The 2ph Tamm-Dancoff self-energy by two routes

Ionizing a molecule can leave one hole, or two holes and an excited electron. The second kind of state is a shake-up state, or satellite. The two-particle-hole Tamm-Dancoff approximation (2ph-TDA) builds these states into the self-energy. We derive it by summing diagrams and, independently, by projecting equations of motion. At each "Predict", try the step before reading on.

1. Conventions and target

Set ħ = 1. The nuclei are fixed, the orbital basis is finite, and the N-electron ground state is nondegenerate, with energy E₀. The reference is a closed-shell Hartree-Fock determinant |Φ⟩ with energy E_HF, real canonical spin orbitals and orbital energies ε_p. Indices i, k, l, m denote occupied orbitals, a, b unoccupied ones, and p, q, r, s either kind. In ⟨pq|rs⟩ the first electron occupies p and r. The integral ⟨pq||rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩ is antisymmetric in each pair and equals ⟨rs||pq⟩.

Colons denote normal order: the operators c_a and c†_k, which annihilate |Φ⟩, are moved to the right with the sign of the permutation. The nonzero contractions are ⟨c_a c†_a⟩ = ⟨c†_k c_k⟩ = 1. The Hamiltonian is

H = E_HF + ∑ ε_p :c†_p c_p: + V,
V = ¼ ∑ ⟨pq||rs⟩ :c†_p c†_q c_s c_r:.   (1)

"Order" means the power of V at fixed ε_p. The time-ordered Green's function is iG_pq(t) = ⟨T c_p(t) c†_q(0)⟩, transformed with ∫dt e^(iωt) and continued to complex ω. Its poles lie at E₀ − E(N−1) and E(N+1) − E₀, and the residues of G_pp are their strengths. Dyson's equation, G⁻¹ = ω − ε − M_full(ω), defines the full self-energy.

Introduce

X_akl = c†_a c_l c_k,   Y_iab = c†_i c_b c_a.   (2)

Both are antisymmetric in their last two indices. The states X_akl|Φ⟩ with k < l form the two-hole-one-particle (2h1p) space, labelled −. The states Y†_iab|Φ⟩ with a < b form the two-particle-one-hole (2p1h) space, labelled +. Both routes use the commutator

Q_p = [c_p, V] = ½ ∑ ⟨pq||rs⟩ :c†_q c_s c_r:
 = ∑_(a,k<l) ⟨pa||kl⟩ X_akl + ∑_(i,a<b) ⟨pi||ab⟩ Y_iab + rest.   (3)

Each term of this rest annihilates both |Φ⟩ and ⟨Φ|.

The result to be derived is M = M⁻ + M⁺, each part having the form

M(ω) = U†(ω − K − C)⁻¹U.   (4)

The couplings U and the diagonal matrices K are

U⁻_(akl,p) = ⟨pa||kl⟩,   K⁻_akl = ε_k + ε_l − ε_a,
U⁺_(iab,p) = ⟨pi||ab⟩,   K⁺_iab = ε_a + ε_b − ε_i.   (5)

The matrices C, like U, are of first order:

C⁻_(akl,a′k′l′) = −δ_aa′⟨kl||k′l′⟩ + δ_kk′⟨al′||a′l⟩ + δ_ll′⟨ak′||a′k⟩ − δ_kl′⟨ak′||a′l⟩ − δ_lk′⟨al′||a′k⟩,   (6)

C⁺_(iab,i′a′b′) = δ_ii′⟨ab||a′b′⟩ − δ_aa′⟨bi′||b′i⟩ − δ_bb′⟨ai′||a′i⟩ + δ_ab′⟨bi′||a′i⟩ + δ_ba′⟨ai′||b′i⟩.   (7)

On the diagonal the last two terms vanish, so the 2h1p diagonal of K + C is

ε_k + ε_l − ε_a − ⟨kl||kl⟩ + ⟨ak||ak⟩ + ⟨al||al⟩.   (8)

2. Route A: summing ladders and rings in time

Step A1. Sort the graphs.

By Wick's theorem, M_full is the sum of the connected graphs that cannot be split by cutting one line, with the two external lines removed. Since V is normal ordered, no line begins and ends on the same vertex.

Predict: at what order can both external lines first attach to the same vertex?

At third order. That vertex has two legs left, and they cannot join each other. A single further vertex would absorb them but would have to contract its own remaining two legs. We drop this class of graphs, which is independent of frequency.

In every other graph, removing the external lines turns one vertex into Q_p and another into Q†_q. In the interaction picture these graphs sum to

iM_pq(t) = ⟨Φ|T Q_p(t) Q†_q(0) exp(−i∫V dt′)|Φ⟩,   (9)

restricted to connected graphs that no single cut splits.

Step A2. Evaluate the lowest term.

Replace the exponential by 1. For t = −τ < 0, time ordering puts Q_p first, with a minus sign. By (3) it creates a 2h1p state with amplitude U⁻, and the three free lines carry the phase exp(iK⁻τ). For t > 0, Q†_q acts first and creates a 2p1h state. Thus

iM⁻(−τ) = −(U⁻)† exp(iK⁻τ) U⁻,
iM⁺(t) = (U⁺)† exp(−iK⁺t) U⁺.   (10)

Step A3. Choose the higher graphs.

Keep the graphs in which every inner vertex lies between the two end times and conserves the number of particle lines and the number of hole lines. Each intermediate time then has three lines, so no single cut splits such a graph.

Predict: which parts of V qualify, and which has a minus sign?

Those that scatter two holes, two particles, or a particle and a hole:

V_hh = ¼ ∑ ⟨kl||k′l′⟩ c_l′ c_k′ c†_k c†_l,
V_pp = ¼ ∑ ⟨ab||a′b′⟩ c†_a′ c†_b′ c_b c_a,
V_ph = −∑ ⟨al′||a′l⟩ c†_a′ c_l′ c†_l c_a.   (11)

In V_ph four equal index placements cancel the ¼, and normal ordering takes an odd permutation. Repeating V_hh or V_pp builds ladders. The part −⟨al′|a′l⟩ of V_ph builds particle-hole ladders. Its part +⟨al′|la′⟩ destroys one pair and creates another, and so builds rings.

Step A4. Attach one vertex to three lines.

In the state X_akl|Φ⟩, V_hh contracts with both holes and leaves the particle alone. The two ways of contracting and the restriction k′ < l′ cancel the ¼:

V_hh X_akl|Φ⟩ = ∑_(k′<l′) ⟨kl||k′l′⟩ X_ak′l′|Φ⟩.

V_ph contracts with the particle and with either hole:

V_ph X_akl|Φ⟩ = −∑_(a′,m) (⟨am||a′l⟩ X_a′km + ⟨am||a′k⟩ X_a′ml)|Φ⟩.

When the new hole pair is in descending order, reversing it costs a sign. This gives the terms with δ_kl′ and δ_lk′. Comparison with (6) shows that the matrix of V in the 2h1p space is −C⁻.

On Y†_iab|Φ⟩ = c†_a c†_b c_i|Φ⟩, V_pp gives δ_ii′⟨ab||a′b′⟩. V_ph gives −⟨bi′||b′i⟩ with a unchanged and −⟨ai′||a′i⟩ with b unchanged, and reordering the particles adds the two crossed terms. The matrix of V in the 2p1h space is therefore +C⁺ of (7).

Step A5. Sum over the number of vertices.

Each inner vertex carries −iV, which is iC⁻ in the 2h1p space. Let R(τ) be the sum of all retained three-line graphs of duration τ.

Predict: what equation results from singling out the latest vertex?

Either there is no vertex, or the latest one lies at some τ′, with the whole sum before it and free propagation after it. Omitting the label −,

R(τ) = exp(iKτ) + ∫₀^τ dτ′ exp[iK(τ − τ′)] iC R(τ′).   (12)

The term with n vertices is bounded in norm by (‖C‖τ)ⁿ/n!, so the iteration converges for every τ. Differentiating (12) gives dR/dτ = i(K + C)R with R(0) = 1. Hence R(τ) = exp[i(K + C)τ], which replaces the free phase in (10). For Im ω < 0,

M⁻(ω) = i ∫₀^∞ dτ e^(−iωτ) U† exp[i(K + C)τ] U = U†(ω − K − C)⁻¹U.

In the 2p1h space each vertex carries −iC⁺, and the same argument gives exp[−i(K⁺ + C⁺)t]. For Im ω > 0, with the label + understood,

M⁺(ω) = −i ∫₀^∞ dt e^(iωt) U† exp[−i(K + C)t] U = U†(ω − K − C)⁻¹U.

Continuing both functions in ω and adding them gives (4).

3. Route B: projecting the equations of motion

Step B1. Start a hierarchy.

For operators O and O′ that remove one electron, let ⟨⟨O; O′†⟩⟩ be the transform of −i⟨T O(t) O′†(0)⟩. The Heisenberg equation i dO/dt = [O, H] and the jump at t = 0 give

ω⟨⟨O; O′†⟩⟩ = ⟨[O, O′†]₊⟩ + ⟨⟨[O, H]; O′†⟩⟩,   (13)

where [ , ]₊ is the anticommutator. Commuting with H produces longer operator products, each with its own equation.

To close the hierarchy, take all expectation values in |Φ⟩ and use ⟨Φ|[O, O′†]₊|Φ⟩ as a scalar product. In it the operators c_p, X_akl and Y_iab are orthonormal. Every other normal-ordered product is orthogonal to them, because it cannot be fully contracted with their adjoints. Projection onto this set therefore has a simple rule: put each commutator in normal order and keep the terms c, X and Y.

Step B2. Commute the single operators.

From (1) and (3),

[c_p, H] = ε_p c_p + Q_p,   [c†_p, H] = −ε_p c†_p − Q†_p.

By (3), c_p couples to X and Y with the amplitudes U of (5).

Step B3. Commute X.

The product rule gives

[X_akl, H] = (ε_k + ε_l − ε_a)X_akl − Q†_a c_l c_k + c†_a Q_l c_k + c†_a c_l Q_k,

with Q†_a = ½ ∑ ⟨aq||rs⟩ :c†_r c†_s c_q:.

Predict: which of the last three terms has no projection?

The last. The factors of X contract with operators standing to their left, so c†_a c_l Q_k is already a normal-ordered product of five operators.

In c†_a Q_l c_k, contracting c_k with the creator in Q_l gives ½ ∑ ⟨lk||rs⟩ :c†_a c_s c_r:. Its X part has r and s occupied, and ⟨lk||rs⟩ = −⟨kl||rs⟩ supplies a minus sign.

In −Q†_a c_l c_k, the operator c_l can contract with either creator. The two equal contributions add to ∑ ⟨aq||rl⟩ :c†_r c_q c_k:, whose X part has r unoccupied and q occupied. Contracting c_k instead gives the same expression with k and l exchanged and the sign reversed. Contracting both gives −∑ ⟨aq||kl⟩ c_q = ∑ ⟨qa||kl⟩ c_q. After projection,

[X_akl, H] → K⁻_akl X_akl + ∑_p ⟨pa||kl⟩ c_p − ∑_(k′<l′) ⟨kl||k′l′⟩ X_ak′l′ + ∑_(a′,m) (⟨am||a′l⟩ X_a′km + ⟨am||a′k⟩ X_a′ml).   (14)

With the hole pairs put in ascending order, the coefficients of X are K⁻ + C⁻, with C⁻ as in (6).

Predict: why does no Y appear in (14)?

Every surviving triple product retains at least one of c†_a, c_l and c_k. A product Y consists of an occupied creator and two unoccupied annihilators, so it has no factor of these kinds.

Step B4. Commute Y.

Now

[Y_iab, H] = (ε_a + ε_b − ε_i)Y_iab − Q†_i c_b c_a + c†_i Q_b c_a + c†_i c_b Q_a.

The factors of Y contract with operators to their right, so the term with Q†_i drops out. Contracting c_b with Q_a gives ½ ∑ ⟨ab||rs⟩ :c†_i c_s c_r:. Contracting c†_i with Q_b gives −∑ ⟨bq||ri⟩ :c†_q c_r c_a:, and with Q_a it gives −∑ ⟨aq||ri⟩ :c†_q c_b c_r:. The double contraction gives ∑ ⟨pi||ab⟩ c_p. Each triple retains a factor of Y, so no X occurs:

[Y_iab, H] → K⁺_iab Y_iab + ∑_p ⟨pi||ab⟩ c_p + ∑_(a′<b′) ⟨ab||a′b′⟩ Y_ia′b′ − ∑_(m,b′) (⟨bm||b′i⟩ Y_mab′ + ⟨am||b′i⟩ Y_mb′b).   (15)

The coefficients of Y are K⁺ + C⁺, with C⁺ as in (7).

Step B5. Eliminate the triple products.

Let g⁻ and g⁺ be the matrices ⟨⟨X; c†_q⟩⟩ and ⟨⟨Y; c†_q⟩⟩. Equation (13) becomes

(ω − ε)G − (U⁻)†g⁻ − (U⁺)†g⁺ = 1,
(ω − K⁻ − C⁻)g⁻ = U⁻G,
(ω − K⁺ − C⁺)g⁺ = U⁺G.   (16)

Predict: what remains when g⁻ and g⁺ are eliminated?

Each equals (ω − K − C)⁻¹UG in its own space. The first line becomes [ω − ε − M⁻(ω) − M⁺(ω)]G = 1, which is Dyson's equation with the self-energy (4).

Equations (16) also say that G is a block of (ω − A)⁻¹. The real symmetric matrix A has diagonal blocks ε, K⁻ + C⁻ and K⁺ + C⁺, with U⁻ and U⁺ joining the first block to the other two. The poles of G are therefore real, and the strengths of each orbital are nonnegative and sum to 1.

4. Testing the result: π-π* shake-up in ethylene

Model the π system by two electrons in two equivalent orthonormal carbon orbitals. The hopping element is −β, the on-site repulsion is u, the intersite repulsion is w, and all other two-electron integrals in the site basis are zero. We assume β = 2.5 eV, u = 11 eV and w = 7 eV, so all numbers below belong to this model.

Call the even combination π orbital 1 and the odd combination π* orbital 2. Their integrals are

⟨11|11⟩ = ⟨22|22⟩ = ⟨12|12⟩ = J = (u + w)/2,
⟨12|21⟩ = ⟨11|22⟩ = x = (u − w)/2.

Integrals with an odd number of 2s vanish. The mean field raises orbital 1 by J and orbital 2 by 2J − x, so the gap is Δ = 2β + w = 12.0 eV. Choose the energy zero so that ε₁ = −Δ/2 and ε₂ = Δ/2.

Predict: does the shake-up configuration, with two π holes and one π* electron, enter M₁₁ or M₂₂?

It is odd, so it enters M₂₂. For p = 2↑ the configuration is (a, k, l) = (2↓, 1↑, 1↓), with U = x and K = −3Δ/2. Equation (8) gives C = −J + J + (J − x) = w. Likewise 1↑ couples to one 2p1h configuration, with U = x, K = 3Δ/2 and C = −w. Hence

M₂₂ = x²/(ω + 3Δ/2 − w),   M₁₁ = x²/(ω − 3Δ/2 + w).   (17)

Each Dyson equation is a quadratic. With d = Δ − w/2, the lower roots are

ω_main = (Δ − w)/2 − √(d² + x²),
ω_sat = −(Δ − w)/2 − √(d² + x²).

The satellite strength is 1/(1 − dM₂₂/dω) at ω_sat, which equals [1 − d/√(d² + x²)]/2. Setting w = 0 in these formulas at fixed Δ and x removes C and gives the results of the second-order self-energy.

Now solve the model in full. The element x couples |Φ⟩ to the determinant with both electrons in π*, which lies higher by 2D, where D = 2β = Δ − w. With S = √(D² + x²), the ground state has E₀ = E_HF + D − S and contains that determinant with weight P = (1 − D/S)/2.

Each one-electron or three-electron determinant is alone in its spin and parity, and is thus an eigenstate. Relative to E_HF, the π cation lies at Δ/2, the π* cation at 3Δ/2 − w, and the anion with one π* electron at Δ/2. The main pole is therefore at D − S − Δ/2, and

G₂₂ = P/(ω + Δ/2 + S) + (1 − P)/(ω + Δ/2 − w − S).   (18)

The three treatments give, with poles measured from midgap:

Treatment | main pole (eV) | satellite pole (eV) | satellite strength
Second order | -6.17 | -18.17 | 0.0068
2ph-TDA | -6.23 | -11.23 | 0.013
Full solution | -6.39 | -11.39 | 0.036

Including C reduces the separation of the two lines from Δ to Δ − w = 5.0 eV, the value of the full solution. The 2ph-TDA strength lies between the other two.

Solving Dyson's equation with (17) gives the satellite pole as a function of w, plotted here with the full pole from (18) at fixed Δ = 12.0 eV and x = 2.0 eV. The three treatments agree at w = 0, where C vanishes. As w grows, the second-order pole stays at -18.17 eV, while the 2ph-TDA pole rises with the full one and lies slightly above it.

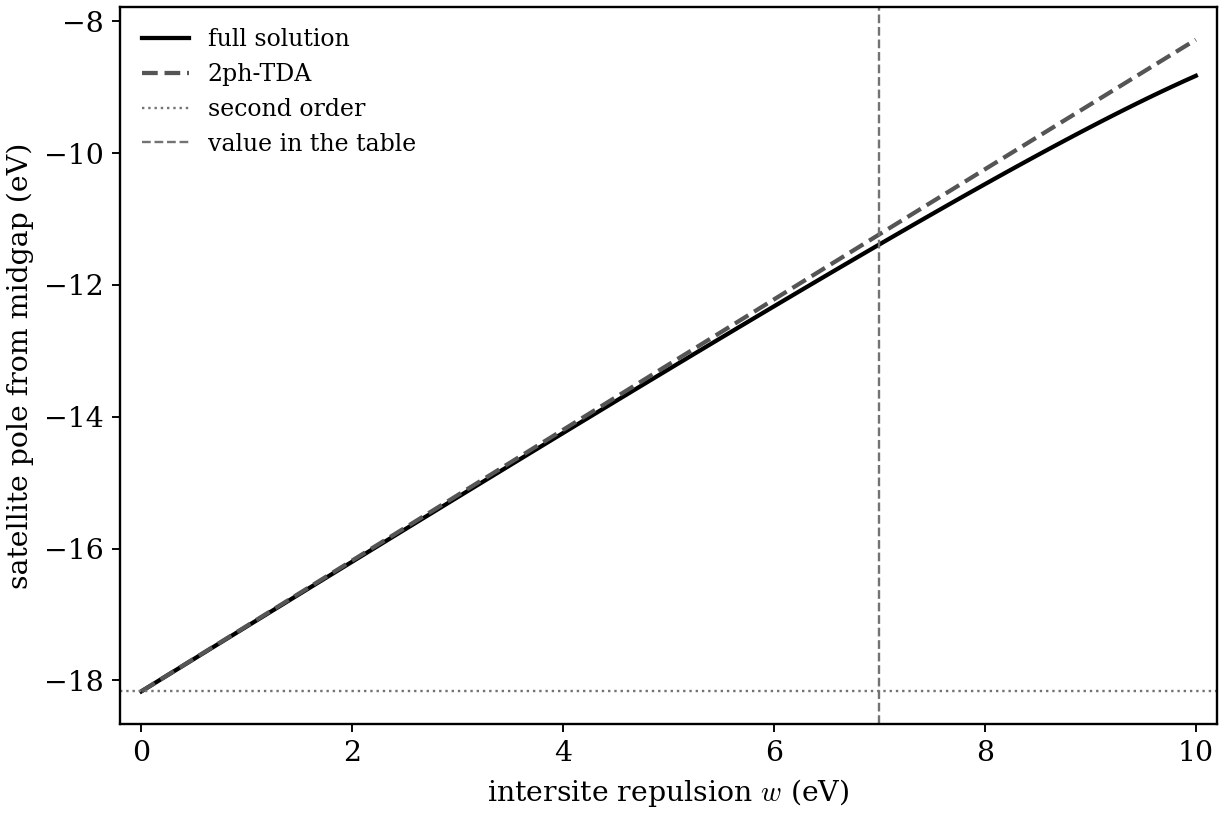

5. Through which order is the result complete?

Steps A1 and A2 account for every graph through second order, so M is complete through that order.

Predict: does summing C to all orders also complete the third order?

Test it on the model. Inverting (18) gives

M_full,22 = −Pw + x²[1 + w/(2S)]²/(ω + 3Δ/2 − w − Pw).

Count x and w as first order at fixed Δ. To leading order S = Δ and P = x²/(4Δ²), so

M_full,22 − M₂₂ = −x²w/(4Δ²) + x²w/[Δ(ω + 3Δ/2)] + higher orders.   (19)

Two third-order terms are missing: a constant, and a term that amounts to a second-order correction of U. In general, then, the 2ph-TDA is complete through second order and no further.

For a satellite, suppose that its zeroth-order level K⁻ coincides with no level outside the 2h1p space. Degenerate perturbation theory on A gives its first-order shifts as the eigenvalues of C⁻ among the configurations sharing that K⁻. In the full problem E₀ has no first-order shift, and the ion's shifts are the eigenvalues of V = −C⁻ among the same configurations. Satellite energies are thus correct through first order. The argument for 2p1h states is the same with V = C⁺.

Predict: can a satellite energy be wrong at second order?

It can. Add to the model a filled orbital σ of energy ε_σ whose two-electron integrals all vanish. The configurations (2↑, σ↑, 1↑) and (2↓, σ↑, 1↓) have U = 0, and so no strength, but they give levels of A. Equation (6) gives them the diagonal element J − x and the off-diagonal ring element −x. The levels are ε_σ − Δ + J − 2x and ε_σ − Δ + J, a σ hole with a singlet or a triplet π-π* excitation.

Both excitations are alone in their spin and parity, so these ion states are eigenstates of H, and the levels equal E_HF − E(N−1). The full energy differences contain E₀ instead of E_HF. They are lower by S − D, whose leading term x²/(2Δ) is of second order.

6. What each route assumes

Both routes use the premises of section 1. The canonical Hartree-Fock reference makes the one-body part of (1) diagonal and leaves V normal ordered, so neither route has a first-order self-energy.

Route A assumes that the ground state develops from |Φ⟩ as V is switched on, so that the expansion in graphs applies. Its approximation is a selection of graphs. It drops those with both external lines on one vertex, those with an inner vertex outside the interval between the end times, and those with an inner vertex that changes the number of lines. The separation of the 2h1p and 2p1h spaces follows from this selection. The sum (12) does not require C to be small.

Route B uses no expansion in V. It makes two approximations: it discards all operators orthogonal to c, X and Y, and it takes expectation values in |Φ⟩ instead of the correlated ground state. The absence of a direct coupling between X and Y is then a result of the commutator algebra, although the two spaces still communicate through c in (16).

Route A shows which orders are complete. Route B shows that the same self-energy gives real poles and nonnegative strengths that sum to 1 for each orbital.